\section*{Dispersion corrections from bound oscillators and the optical theorem}

\textbf{Problem.} Derive the dispersion corrections $f'$ and $f''$ of an atom with bound electrons. Relate $f''$ to the absorption cross-section and to the density of oscillator strength. Evaluate the results for a model of ZnS irradiated on either side of the Zn K edge.

\subsection*{(a) Premises and conventions}

SI units are used. The electron has charge $-e$, mass $m$ and classical radius $r_e=e^2/(4\pi\varepsilon_0mc^2)$. The incident field is the real part of $E_0\hat{\mathbf e}\exp[i(\omega t-\mathbf k\cdot\mathbf r)]$, with a real polarisation vector $\hat{\mathbf e}$ and $k=\omega/c=2\pi/\lambda$. The elastically scattered wave has wave vector $\mathbf k'$, and $\mathbf Q=\mathbf k'-\mathbf k$. At a large distance $R$ its component along the polarisation $\hat{\mathbf e}'$ is
\begin{equation}
E_s=E_0\,b\,\frac{e^{i(\omega t-kR)}}{R},\qquad
b=-r_e\,(\hat{\mathbf e}\cdot\hat{\mathbf e}')\,f .
\label{eq:def}
\end{equation}
This defines the scattering factor $f$. A scatterer displaced to $\mathbf r$ acquires the phase $e^{-i\mathbf k\cdot\mathbf r}$ on the way in and $e^{i\mathbf k'\cdot\mathbf r}$ on the way out, together $e^{i\mathbf Q\cdot\mathbf r}$. The real corrections $f'$ and $f''$ are defined by
\begin{equation}
f=f_0(Q)+f'(\omega)+if''(\omega),\qquad
f_0(Q)=\int\rho(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3r ,
\label{eq:split}
\end{equation}
where $\rho$ is the number density of the electrons. With the opposite time factor $e^{-i\omega t}$, every complex amplitude is replaced by its conjugate, and $f''$ changes sign.

The derivation holds under four premises.
\begin{enumerate}
\item The electrons are nonrelativistic, the coupling of their spins to the field is omitted, the nucleus is fixed, and the response is linear in the field.
\item The atom has $Z$ electrons and a nondegenerate, spherically symmetric ground state. Hence $f_0$ is real and $f_0(0)=Z$.
\item The part of the scattering that depends on binding is treated in the dipole approximation, $k\ell\ll1$, where $\ell$ is the extent of the orbital being excited.
\item Each transition $n$ responds as an oscillator of frequency $\omega_n$, damping rate $\gamma_n$ and weight $g_n$. The damping represents absorption. Radiation reaction is omitted, so that $b$ is obtained to first order in $r_e$.
\end{enumerate}

\subsection*{(b) One damped oscillator}

By premise 3 the field is uniform over the oscillator. The displacement $\xi$ along $\hat{\mathbf e}$ obeys
\begin{equation}
\ddot\xi+\gamma_n\dot\xi+\omega_n^2\xi=-\frac{eE_0}{m}\,e^{i\omega t}.
\end{equation}
Inserting $\xi=\xi_0e^{i\omega t}$ gives the steady state
\begin{equation}
\xi_0=-\frac{eE_0/m}{\omega_n^2-\omega^2+i\gamma_n\omega}.
\label{eq:xi}
\end{equation}
The dipole moment has the amplitude $-e\xi_0$. The far field of an oscillating electric dipole, projected on $\hat{\mathbf e}'$, is
\begin{equation}
E_s=\frac{\omega^2}{4\pi\varepsilon_0c^2}\,(-e\xi_0)\,
(\hat{\mathbf e}\cdot\hat{\mathbf e}')\,\frac{e^{i(\omega t-kR)}}{R}.
\end{equation}
Comparison with \eqref{eq:def} gives the scattering factor of one oscillator,
\begin{equation}
f_n=\frac{\omega^2}{\omega^2-\omega_n^2-i\gamma_n\omega}
=1+\frac{\omega_n^2+i\gamma_n\omega}{\omega^2-\omega_n^2-i\gamma_n\omega}.
\label{eq:fn}
\end{equation}
The term $1$ is the Thomson scattering of a free electron. The second term is the correction due to binding and damping, and it vanishes for $\omega_n=\gamma_n=0$.

\subsection*{(c) The weights from second-order perturbation theory}

In the Coulomb gauge the electrons $j$ couple to the vector potential through
\begin{equation}
H'=\sum_j\left[\frac{e^2}{2m}\mathbf A^2(\mathbf r_j)
+\frac{e}{m}\,\mathbf A(\mathbf r_j)\cdot\mathbf p_j\right].
\end{equation}
Each photon mode in a volume $V$ contributes to $\mathbf A$ with the amplitude $(\hbar/2\varepsilon_0\omega V)^{1/2}$. Scattering removes one photon and creates another, so the $\mathbf A^2$ term acts in first order and the $\mathbf A\cdot\mathbf p$ term in second order.

The $\mathbf A^2$ term contains the product of the two modes twice. Its matrix element is $C(\hat{\mathbf e}\cdot\hat{\mathbf e}')f_0(Q)$, with $C=e^2\hbar/(2\varepsilon_0m\omega V)$. This is Thomson scattering, so $f$ is the whole matrix element divided by $C(\hat{\mathbf e}\cdot\hat{\mathbf e}')$.

In second order there are two paths through an excited state $n$ of excitation energy $\hbar\omega_n$. Absorption followed by emission has the energy denominator $\hbar(\omega-\omega_n)$, and emission followed by absorption has $-\hbar(\omega+\omega_n)$. Both carry the prefactor $C/m$. By premise 3 the operator at each vertex is a component of the total momentum. By premise 2 the sum over each degenerate level is isotropic and supplies the factor $\hat{\mathbf e}\cdot\hat{\mathbf e}'$. With $P$ one Cartesian component of the total momentum, and $\omega$ away from every $\omega_n$,
\begin{equation}
f=f_0(Q)+\frac1m\sum_n|P_{n0}|^2
\left[\frac{1}{\hbar(\omega-\omega_n)}-\frac{1}{\hbar(\omega+\omega_n)}\right].
\label{eq:second}
\end{equation}
The sum includes the continuum. Let $X$ be the corresponding component of $\sum_j\mathbf r_j$ and $H_0$ the atomic Hamiltonian. From $P=(im/\hbar)[H_0,X]$ follows $P_{n0}=im\omega_nX_{n0}$. The bracket in \eqref{eq:second} equals $2\omega_n/[\hbar(\omega^2-\omega_n^2)]$, and therefore
\begin{equation}
f=f_0(Q)+\sum_n\frac{g_n\omega_n^2}{\omega^2-\omega_n^2},\qquad
g_n=\frac{2m\omega_n}{\hbar}\,|X_{n0}|^2 .
\label{eq:quantum}
\end{equation}
The ground-state expectation value of $[X,[H_0,X]]=Z\hbar^2/m$ reads $2\sum_n\hbar\omega_n|X_{n0}|^2=Z\hbar^2/m$. This is the Thomas--Reiche--Kuhn sum rule,
\begin{equation}
\sum_ng_n=Z .
\end{equation}
At $Q=0$, equation \eqref{eq:quantum} is thus the sum $\sum_ng_nf_n$ of the undamped oscillators \eqref{eq:fn}. The weights of premise 4 are the oscillator strengths $g_n$, and at finite $Q$ their Thomson terms add up to $f_0(Q)$ in place of $Z$.

Restoring the damping according to premise 4 gives
\begin{equation}
\boxed{\;f'+if''=\sum_ng_n\,
\frac{\omega_n^2+i\gamma_n\omega}{\omega^2-\omega_n^2-i\gamma_n\omega}\;}
\label{eq:main}
\end{equation}
Multiply numerator and denominator by the conjugate of the denominator, and write $D_n=(\omega^2-\omega_n^2)^2+\gamma_n^2\omega^2$. Then
\begin{equation}
f'=\sum_ng_n\frac{\omega_n^2(\omega^2-\omega_n^2)-\gamma_n^2\omega^2}{D_n},\qquad
f''=\sum_ng_n\frac{\gamma_n\omega^3}{D_n}\ge0 .
\label{eq:parts}
\end{equation}
Both corrections are independent of $Q$, as a consequence of premise 3.

\subsection*{(d) The optical theorem}

Place a screen at a large distance $z$ behind the atom, and let $s$ be the distance from the beam axis. Near the axis $R\simeq z+s^2/2z$. The scattered component with $\hat{\mathbf e}'=\hat{\mathbf e}$ interferes with the incident wave, and the intensity relative to the incident one is
\begin{equation}
\left|1+\frac{b(0)}{z}\,e^{-iks^2/2z}\right|^2
=1+\frac2z\,\mathrm{Re}\!\left[b(0)\,e^{-iks^2/2z}\right]+\frac{|b(0)|^2}{z^2},
\end{equation}
where $b(0)=-r_e(Z+f'+if'')$ is the forward amplitude.

Collect the light with a smooth aperture $e^{-\beta s^2}$, chosen so that $(k/z^3)^{1/2}\ll\beta\ll k/z$, which is possible as $kz\to\infty$. The left inequality makes the next term of the phase, $ks^4/8z^3$, vanish over the aperture. It also removes the contribution $\pi|b(0)|^2/(\beta z^2)$ of the last term. The right inequality gives
\begin{equation}
\int_0^\infty e^{-\beta s^2}e^{-iks^2/2z}\,2\pi s\,ds
=\frac{\pi}{\beta+ik/2z}\;\longrightarrow\;-\frac{2\pi iz}{k}.
\end{equation}
The atom therefore changes the collected power, per unit incident intensity, by $(4\pi/k)\,\mathrm{Im}\,b(0)$. By conservation of energy, the power missing from the forward beam has been absorbed or scattered. The sum of the two cross-sections is
\begin{equation}
\sigma_a+\sigma_s=-\frac{4\pi}{k}\,\mathrm{Im}\,b(0)=\frac{4\pi r_e}{k}\,f'' .
\label{eq:optical}
\end{equation}
This is the optical theorem for the time factor $e^{i\omega t}$. Each scattering amplitude that follows from $H'$, elastic or inelastic, carries the factor $e^2\propto r_e$, so the scattering cross-section $\sigma_s$ is of second order in $r_e$. To the first order fixed by premise 4, equation \eqref{eq:optical} becomes
\begin{equation}
f''=\frac{\omega\,\sigma_a}{4\pi r_ec}=\frac{\sigma_a}{2r_e\lambda}.
\label{eq:fsigma}
\end{equation}

The energy balance of the oscillators confirms this identification. The friction force $-m\gamma_n\dot\xi$ dissipates the mean power $\tfrac12m\gamma_n\omega^2|\xi_0|^2$, and the incident intensity is $\tfrac12\varepsilon_0cE_0^2$. Dividing, inserting \eqref{eq:xi} and summing with the weights $g_n$ gives
\begin{equation}
\sigma_a=\frac{e^2}{\varepsilon_0mc}\sum_ng_n\frac{\gamma_n\omega^2}{D_n}
=4\pi r_ec\sum_ng_n\frac{\gamma_n\omega^2}{D_n}.
\label{eq:sigma}
\end{equation}
By \eqref{eq:parts} the last sum is $f''/\omega$, which reproduces \eqref{eq:fsigma}.

\subsection*{(e) A continuum of oscillators}

Above an absorption edge the final states form a continuum. Replace $\sum_ng_n$ by $\int d\omega'\,(dg/d\omega')$, give all oscillators the same damping $\gamma$, and let $\gamma\to0$ at a frequency $\omega$ where $dg/d\omega$ is smooth. With $w=\omega'^2-\omega^2$ and $\eta=\gamma\omega$, the denominator in \eqref{eq:parts} is $w^2+\eta^2$, and
\begin{equation}
\frac{\eta}{w^2+\eta^2}\to\pi\delta(w)=\frac{\pi}{2\omega}\,\delta(\omega'-\omega),\qquad
\frac{w}{w^2+\eta^2}\to\mathcal P\,\frac1w ,
\end{equation}
where $\mathcal P$ denotes the principal value. The integrand of $f''$ is $\omega^2\,dg/d\omega'$ times the first expression. Together with \eqref{eq:fsigma} this yields
\begin{equation}
\boxed{\;f''(\omega)=\frac{\omega\,\sigma_a}{4\pi r_ec}
=\frac{\sigma_a}{2r_e\lambda}
=\frac{\pi}{2}\,\omega\,\frac{dg}{d\omega}\;}
\label{eq:result}
\end{equation}
or, equivalently, $\sigma_a=2\pi^2r_ec\,dg/d\omega$.

In $f'$ the term $-\eta^2/(w^2+\eta^2)$ is $-\eta$ times an expression with a finite integral, so it drops out in the limit. The remaining term gives
\begin{equation}
f'(\omega)=\mathcal P\!\int_0^\infty\frac{dg}{d\omega'}\,
\frac{\omega'^2\,d\omega'}{\omega^2-\omega'^2}
=\frac2\pi\,\mathcal P\!\int_0^\infty
\frac{\omega'f''(\omega')}{\omega^2-\omega'^2}\,d\omega' ,
\label{eq:kk}
\end{equation}
where the second form uses \eqref{eq:result}. This is the Kramers--Kronig relation for the scattering factor. The absorption spectrum thus determines both corrections: $f''$ through its value at $\omega$, and $f'$ through an integral over all frequencies.

\subsection*{(f) Numerical illustration: a model of ZnS with the Au L$\alpha$ lines}

\textbf{Model.} All parameters of this part are assumed, and the results are those of the model. The Zn K shell is given a sharp edge at an assumed energy $\hbar\omega_K=9.66$ keV and an assumed total strength $g_K=1.3$. Two lines at the assumed energies 9.71 keV and 9.63 keV stand for Au L$\alpha_1$ and L$\alpha_2$, one on each side of the edge. The other electrons of Zn and all electrons of S are treated as free in \eqref{eq:main}, so they add nothing to $f'$ and $f''$. The assumed spectrum is zero below the edge and
\begin{equation}
\frac{dg}{d\omega}=\frac{2g_K\omega_K^2}{\omega^3}\qquad(\omega>\omega_K),
\end{equation}
which integrates to $g_K$.

\textbf{Corrections.} Put $x=\omega/\omega_K$. Equation \eqref{eq:result} gives
\begin{equation}
f''=\frac{\pi g_K}{x^2}\quad(x>1),\qquad f''=0\quad(x<1).
\label{eq:modelim}
\end{equation}
In \eqref{eq:kk} substitute $v=(\omega'/\omega_K)^2$ and use partial fractions. For $x\ne1$,
\begin{equation}
f'=g_K\,\mathcal P\!\int_1^\infty\frac{dv}{v(x^2-v)}
=\frac{g_K}{x^2}\left[\ln\frac{v}{|x^2-v|}\right]_1^\infty
=\frac{g_K}{x^2}\ln|x^2-1| .
\label{eq:modelre}
\end{equation}
As $x\to0$ this tends to $-g_K$: far below the edge, the strength of the K shell is subtracted from the Thomson scattering.

How do the two corrections change as the photon energy crosses the edge? The plot shows $f'$ and $f''$ of the model for $g_K=1.3$ and $\hbar\omega_K=9.66$ keV, with the two Au lines marked. At the sharp edge $f''$ jumps from zero to $\pi g_K=4.08$, whereas $f'$ diverges logarithmically to negative values from both sides, so the two lines have similar $f'$ but only L$\alpha_1$ has a nonzero $f''$.

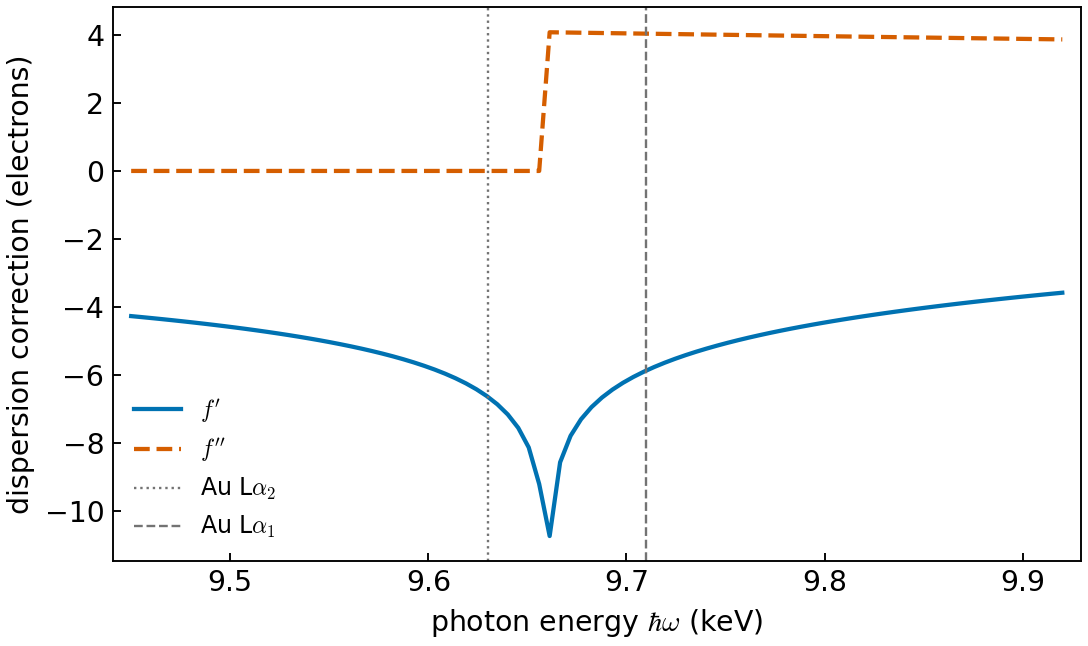

\textbf{Structure factors.} The model crystal has the zincblende arrangement: a face-centred cubic lattice of cube edge $a$, with Zn at the origin and S at $(a/4)(1,1,1)$. For the reflections $111$ and $\bar1\bar1\bar1$, $\mathbf Q=\pm(2\pi/a)(1,1,1)$. The four lattice points of the cube scatter in phase, and sulphur carries the phase factor $e^{\pm3\pi i/2}=\mp i$. At this $Q$ take the assumed values $f_{0,\mathrm{Zn}}=24$ and $f_{\mathrm S}=12$. With the upper sign for $111$,
\begin{equation}
F_\pm=4\left[f_{0,\mathrm{Zn}}+f'+i\,(f''\mp f_{\mathrm S})\right].
\label{eq:F}
\end{equation}
Assume kinematic diffraction, with equal geometric and attenuation factors for the two reflections. The intensities are then in the ratio
\begin{equation}
\frac{I_-}{I_+}=\frac{|F_-|^2}{|F_+|^2}
=\frac{(f_{0,\mathrm{Zn}}+f')^2+(f''+f_{\mathrm S})^2}
{(f_{0,\mathrm{Zn}}+f')^2+(f''-f_{\mathrm S})^2}.
\label{eq:ratio}
\end{equation}

\textbf{Values.} Equations \eqref{eq:modelim}--\eqref{eq:ratio}, with $\sigma_a=2r_e\lambda f''$, give the following.

\begin{center}
\begin{tabular}{lcc}
\hline
 & L$\alpha_1$ (above the edge) & L$\alpha_2$ (below the edge)\\
\hline
$\lambda$ (nm) & $0.1277$ & $0.1287$\\
$x$ & $1.0052$ & $0.9969$\\
$f'$ & $-5.88$ & $-6.65$\\
$f''$ & $4.04$ & $0$\\
$\sigma_a$ per Zn atom (pm$^2$) & $2.91$ & $0$\\
$|F_+|$ & $79.2$ & $84.4$\\
$|F_-|$ & $96.8$ & $84.4$\\
$I_-/I_+$ & $1.50$ & $1$\\
\hline
\end{tabular}
\end{center}

Both lines have a negative $f'$, which lowers the real part of the Zn scattering factor. The difference $|F_-|^2-|F_+|^2=64f_{\mathrm S}f''$ does not contain $f'$ and is proportional to $\sigma_a/\lambda$. For the line below the edge the two reflections are equally strong. For the line above the edge, $\bar1\bar1\bar1$ is stronger than $111$ by the factor 1.50. The weaker reflection is the one whose $\mathbf Q$ points from Zn to S along the bond parallel to $[111]$, so the intensity ratio fixes the sense of the polar axis of the model crystal.